# Appendix: Live ends left by a saturating dose of a bifunctional precursor

A hydroquinone molecule carries two hydroxyl groups. On an ethylzinc-terminated surface it can bind through one of them and keep the other, or it can bind through both and bridge two surface sites. This appendix derives how the number of unreacted hydroxyl ends after a saturating dose depends on the hydroquinone pressure.

## Premises and conventions

All densities are numbers per unit area of surface.

- $s(t)$ is the density of free sites, each being one ethyl group on a surface zinc atom.
- $m(t)$ is the density of live ends. A live end is the unreacted hydroxyl group of a molecule bound at one end.
- $d(t)$ is the density of bridges, which are molecules bound at both ends.
- $N(t)=m(t)+d(t)$ is the density of bound molecules.

The model rests on five premises.

1. A gas molecule reacts with a free site through one hydroxyl group and releases ethane:
$$\text{|–ZnC}_2\text{H}_5+\text{HO–C}_6\text{H}_4\text{–OH}\rightarrow\text{|–Zn–O–C}_6\text{H}_4\text{–OH}+\text{C}_2\text{H}_6 .$$
This capping step has the rate $Ks$ per unit area. The coefficient $K$ counts reactions through either of the two hydroxyl groups.
2. A live end reacts with a free site, again with release of ethane, and turns its molecule into a bridge. This closing step has the rate $k_2ms$ per unit area, with a constant $k_2>0$. The product form means that live ends and free sites are taken as uncorrelated in position.
3. Both steps are irreversible, and no other step changes $s$, $m$ or $d$.
4. The partial pressure $p$ of hydroquinone at the surface and the temperature are constant during the dose. The capping coefficient is proportional to pressure, $K=\kappa p$ with $\kappa>0$, while $k_2$ does not depend on pressure.
5. The dose starts at $t=0$ with $s=s_0>0$ and $m=d=0$.

Since $K$ is an inverse time and $k_2$ is an area per time, the ratio
$$a=\frac{K}{k_2}=\frac{\kappa p}{k_2}$$
is a density. It is proportional to the pressure.

## Balance equations

Capping removes one free site and creates one live end. Closing removes one free site and one live end, and creates one bridge. Hence
$$\frac{ds}{dt}=-Ks-k_2ms,\qquad \frac{dm}{dt}=Ks-k_2ms,\qquad \frac{dd}{dt}=k_2ms .$$

Adding the last two equations gives the uptake rate
$$\frac{dN}{dt}=Ks .$$
Closing drops out of this sum because it does not bring a new molecule to the surface.

Subtracting the equation for $m$ from that for $s$ gives
$$\frac{d(s-m)}{dt}=-2Ks=-2\frac{dN}{dt}.$$
Integration from the initial state yields the site balance
$$s=s_0+m-2N. \tag{A1}$$
With $N=m+d$ this is the same as $s+m+2d=s_0$: a singly bound molecule occupies one site and a bridge occupies two.

## Live ends as a function of uptake

The equation for $s$ has the form $ds/dt=-(K+k_2m)s$, so that
$$s(t)=s_0\exp\left[-\int_0^t\bigl(K+k_2m(t')\bigr)dt'\right]>0$$
at every finite time. The uptake $N$ therefore grows strictly with time and can replace time as the independent variable. Dividing $dm/dt$ by $dN/dt$ cancels the common factor $s$:
$$\frac{dm}{dN}=\frac{Ks-k_2ms}{Ks}=1-\frac{m}{a}.$$

This is a linear equation. With $m=0$ at $N=0$ its solution is
$$m=a\left(1-e^{-N/a}\right). \tag{A2}$$
Differentiation confirms it, since $dm/dN=e^{-N/a}=1-m/a$.

Equation (A2) shows that $0\le m<a$ throughout the dose. The density $a$ is a ceiling for the live ends. At $m=a$ the rates $Ks$ and $k_2ms$ would be equal, and live ends would be closed as fast as they are created.

## The saturated state

Because $m\ge0$, the expression for $s(t)$ gives
$$0<s(t)\le s_0e^{-Kt}. \tag{A3}$$
For $p>0$ the free sites thus vanish as $t\to\infty$. The uptake increases with time and, by (A1), stays below $(s_0+a)/2$. It therefore has a finite limit, and by (A2) so has $m$. From here on, $m_\infty$, $d_\infty$ and $N_\infty$ denote these limits.

Setting $s=0$ in (A1) gives
$$N_\infty=\frac{s_0+m_\infty}{2}. \tag{A4}$$
Inserting this into (A2) gives
$$1-\frac{m_\infty}{a}=\exp\left(-\frac{s_0+m_\infty}{2a}\right). \tag{A5}$$
Both sides are positive. Taking the logarithm and multiplying by $-2a$ leads to the result
$$\boxed{\,s_0=-m_\infty-2a\ln\left(1-\frac{m_\infty}{a}\right)\,} \tag{A6}$$

The same relation follows when $s$ and $m$ are compared directly. Division of their balance equations gives
$$\frac{ds}{dm}=-\frac{a+m}{a-m}. \tag{A7}$$
As $m$ rises from $0$ to $m_\infty$, $s$ falls from $s_0$ to $0$. Therefore
$$s_0=\int_0^{m_\infty}\frac{a+m}{a-m}\,dm=\int_0^{m_\infty}\left(-1+\frac{2a}{a-m}\right)dm,$$
and the elementary integral reproduces (A6).

The coefficients $K$ and $k_2$ enter the final state through their ratio $a$ alone. Multiplying both by the same factor leaves $m_\infty$ as it is.

## Uniqueness and closed form

Define the dimensionless quantities
$$x=\frac{m_\infty}{a},\qquad \varepsilon=\frac{s_0}{a},\qquad g(x)=-x-2\ln(1-x).$$
Equation (A6) then reads $\varepsilon=g(x)$ with $0<x<1$. The derivative
$$g'(x)=\frac{1+x}{1-x}$$
is positive, $g(0)=0$, and $g(x)\to\infty$ as $x\to1$. Hence each $\varepsilon>0$ belongs to one and only one $x$ between 0 and 1.

To solve for $x$, put $u=1-x$. Then $\varepsilon=-(1-u)-2\ln u$, which rearranges to
$$\ln u-\frac u2=-\frac{1+\varepsilon}{2}.$$
Exponentiation and multiplication by $-1/2$ give
$$\left(-\frac u2\right)e^{-u/2}=-\frac12e^{-(1+\varepsilon)/2}.$$
The Lambert function $W$ is defined by $We^{W}=z$. Since $0<u<1$, the quantity $-u/2$ lies between $-1/2$ and $0$. It is therefore on the principal branch $W_0$, whose values are at least $-1$. With $u=-2W_0$ and $m_\infty=a(1-u)$,
$$m_\infty=a\left[1+2W_0\left(-\frac12e^{-(1+s_0/a)/2}\right)\right]. \tag{A8}$$

## Dependence on pressure

The fraction of initial sites that end up carrying a live end is
$$\frac{m_\infty}{s_0}=\frac{x}{g(x)}.$$
The logarithmic series $-\ln(1-x)=\sum_{n\ge1}x^n/n$, valid for $0<x<1$, gives
$$\frac{g(x)}{x}=-1+2\sum_{n=1}^{\infty}\frac{x^{n-1}}{n}=1+x+\frac{2x^2}{3}+\frac{x^3}{2}+\cdots. \tag{A9}$$
Every term after the first grows with $x$, so $x/g(x)$ falls as $x$ rises. Raising the pressure at fixed $s_0$ lowers $\varepsilon=s_0k_2/(\kappa p)$. Because $g$ is increasing, this lowers $x$. The live-end density $m_\infty$ therefore rises strictly with pressure.

**High pressure.** Equation (A9) shows that $g(x)>x$, hence $x<\varepsilon$. As $p\to\infty$, $\varepsilon\to0$ and so $x\to0$. Then $g(x)/x\to1$, which means
$$m_\infty\to s_0 .$$
Each site is capped by its own molecule, and the share of closing events vanishes.

The approach to this limit follows by inverting $\varepsilon=x+x^2+\tfrac23x^3+O(x^4)$. Insert $x=\varepsilon+c_2\varepsilon^2+c_3\varepsilon^3+O(\varepsilon^4)$ and compare powers. The second order requires $c_2+1=0$. The third requires $c_3+2c_2+\tfrac23=0$. Thus $c_2=-1$ and $c_3=\tfrac43$, and since $m_\infty/s_0=x/\varepsilon$,
$$\frac{m_\infty}{s_0}=1-\frac{s_0}{a}+\frac43\left(\frac{s_0}{a}\right)^2+O\left(\frac{s_0^3}{a^3}\right). \tag{A10}$$
The leading loss of live ends is inversely proportional to the pressure.

**Low pressure.** Since $m_\infty\ge0$, (A5) gives the bounds
$$1-e^{-s_0/(2a)}\le\frac{m_\infty}{a}<1 .$$
As $p\to0$ at fixed $s_0$, $a\to0$ and the lower bound tends to 1. Hence
$$\frac{m_\infty}{a}\to1,\qquad\text{or}\qquad m_\infty\sim a=\frac{\kappa p}{k_2}. \tag{A11}$$
The live-end density itself goes to zero in proportion to the pressure. Its leading term does not contain $s_0$. 

The distance from the ceiling follows from (A5) when $m_\infty/(2a)\to\tfrac12$ is used in the exponent:
$$1-\frac{m_\infty}{a}\sim e^{-1/2}e^{-s_0/(2a)} .$$

## Bridges, uptake and the half-retention pressure

The site balance at saturation gives $d_\infty=(s_0-m_\infty)/2$. Together with (A4), the fraction of bound molecules that form bridges is
$$f=\frac{d_\infty}{N_\infty}=\frac{s_0-m_\infty}{s_0+m_\infty}. \tag{A12}$$
It falls from 1 towards 0 as the pressure increases from zero without bound. Over the same range the uptake $N_\infty$ rises from $s_0/2$ to $s_0$.

A convenient mark between the two regimes is the pressure $p_{1/2}$ at which $m_\infty=s_0/2$. This condition means $g(x)=2x$, or
$$1-x=e^{-3x/2}. \tag{A13}$$
The right side is strictly convex and meets the straight line on the left at $x=0$. There its slope, $-3/2$, is below the slope $-1$ of the line, so it first runs below the line. At $x=1$ it lies above the line. There is therefore one root $x_{1/2}$ between 0 and 1, with the value 0.5828. From $a=m_\infty/x=s_0/(2x_{1/2})$ and $a=\kappa p/k_2$,
$$p_{1/2}=\frac{k_2s_0}{2x_{1/2}\,\kappa}. \tag{A14}$$

## Error of a finite dose

A dose of finite duration $t$ leaves $s(t)>0$. Equation (A7) gives $|dm/ds|=(a-m)/(a+m)\le1$. The live ends that would still be added on the way to saturation are therefore bounded by the free sites that remain:
$$0<m_\infty-m(t)\le s(t)\le s_0e^{-Kt}. \tag{A15}$$
If this bound is within the accepted tolerance for the live-end density, the dose may be treated as saturating.

## Numerical illustration: a dilute hydroquinone dose

Consider a model ethylzinc-terminated surface at 420 K. Hydroquinone, of molecular mass 110.1 amu, is supplied in an unreactive carrier gas at a partial pressure of 0.1 Pa for 10 s. The initial density of free sites is assumed to be $s_0=$ 4 $\mathrm{nm^{-2}}$, and the closing coefficient is assumed to be $k_2=$ 1 $\mathrm{nm^2\,s^{-1}}$.

For an ideal gas in thermal equilibrium, the Hertz–Knudsen law gives the number of molecules striking unit area per unit time as
$$\Phi=\frac{p}{\sqrt{2\pi Mk_\mathrm{B}T}},$$
where $M$ is the mass of one molecule. Let each free site present a reactive cross-section $\sigma$, assumed to be 0.001 $\mathrm{nm^2}$ and independent of pressure. Then
$$K=\sigma\Phi,\qquad \kappa=\frac{\sigma}{\sqrt{2\pi Mk_\mathrm{B}T}} .$$

The steps of the calculation are as follows.

1. The flux is $\Phi=$ 1230 $\mathrm{nm^{-2}\,s^{-1}}$, so $K=$ 1.23 $\mathrm{s^{-1}}$.
2. The ceiling is $a=K/k_2=$ 1.23 $\mathrm{nm^{-2}}$, and $s_0/a=$ 3.26.
3. Equation (A8) gives $m_\infty=$ 1.07 $\mathrm{nm^{-2}}$, a fraction 0.268 of the initial sites.
4. The uptake is $N_\infty=$ 2.54 $\mathrm{nm^{-2}}$, and the bridge density is $d_\infty=$ 1.46 $\mathrm{nm^{-2}}$. The bridge fraction is $f=$ 0.578, so more than half of the bound molecules are bridges.
5. By (A15), the finite dose changes the live-end density by at most 1.9 × 10⁻⁵ $\mathrm{nm^{-2}}$. This is less than one part in ten thousand of $m_\infty$, and the dose counts as saturating at that tolerance.

With the same parameters, and with every dose continued to saturation, the pressure dependence is:

| $p$ (Pa) | $a$ ($\mathrm{nm^{-2}}$) | $m_\infty$ ($\mathrm{nm^{-2}}$) | $m_\infty/s_0$ | $f$ |
|---:|---:|---:|---:|---:|
| 0.01 | 0.123 | 0.123 | 0.0306 | 0.941 |
| 0.1 | 1.23 | 1.07 | 0.268 | 0.578 |
| 1 | 12.3 | 3.07 | 0.768 | 0.131 |
| 10 | 123 | 3.87 | 0.969 | 0.0159 |

The first row lies near the low-pressure limit $m_\infty=a$, and the last lies near the high-pressure limit $m_\infty=s_0$. Half of the initial sites end up carrying a live end at $p_{1/2}=$ 0.280 Pa. The dilute dose lies below this pressure. These values belong to the model surface defined by the assumed $s_0$, $k_2$ and $\sigma$.

The passage from the low-pressure limit $m_\infty=a$ to the high-pressure limit $m_\infty=s_0$ is plotted here from (A8) for saturating doses, together with the smaller of the two limits, at fixed $T=$ 420 K, $s_0=$ 4 $\mathrm{nm^{-2}}$, $k_2=$ 1 $\mathrm{nm^2\,s^{-1}}$ and $\sigma=$ 0.001 $\mathrm{nm^2}$. The live-end density first rises in proportion to the pressure and then levels off towards $s_0$. It falls most clearly below the limits around $p_{1/2}=$ 0.280 Pa, where neither of them is a good approximation.

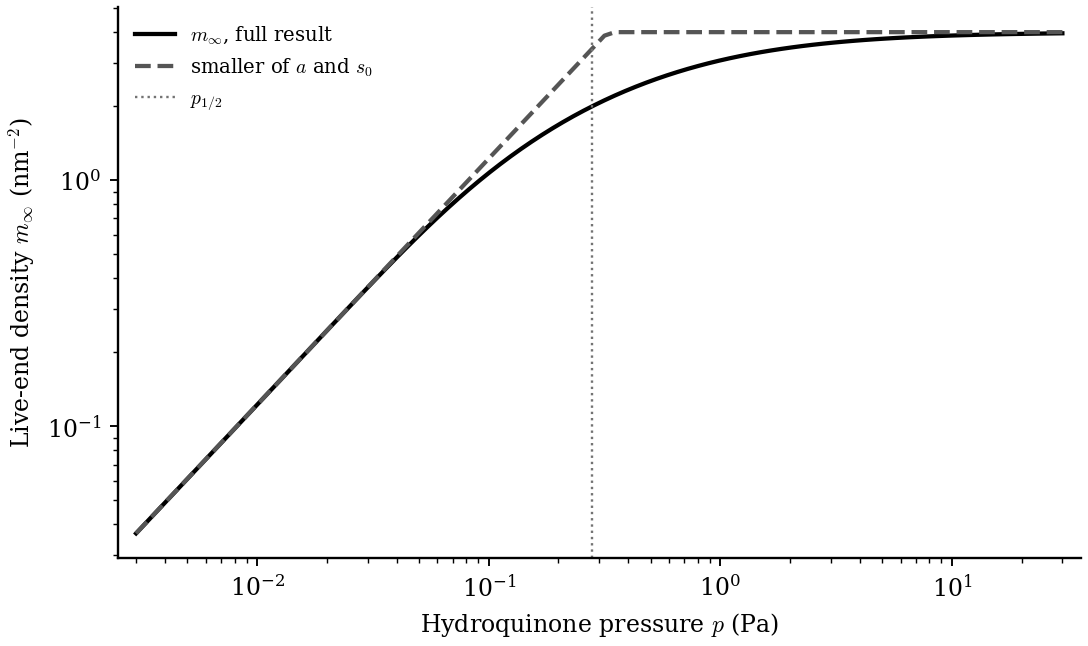

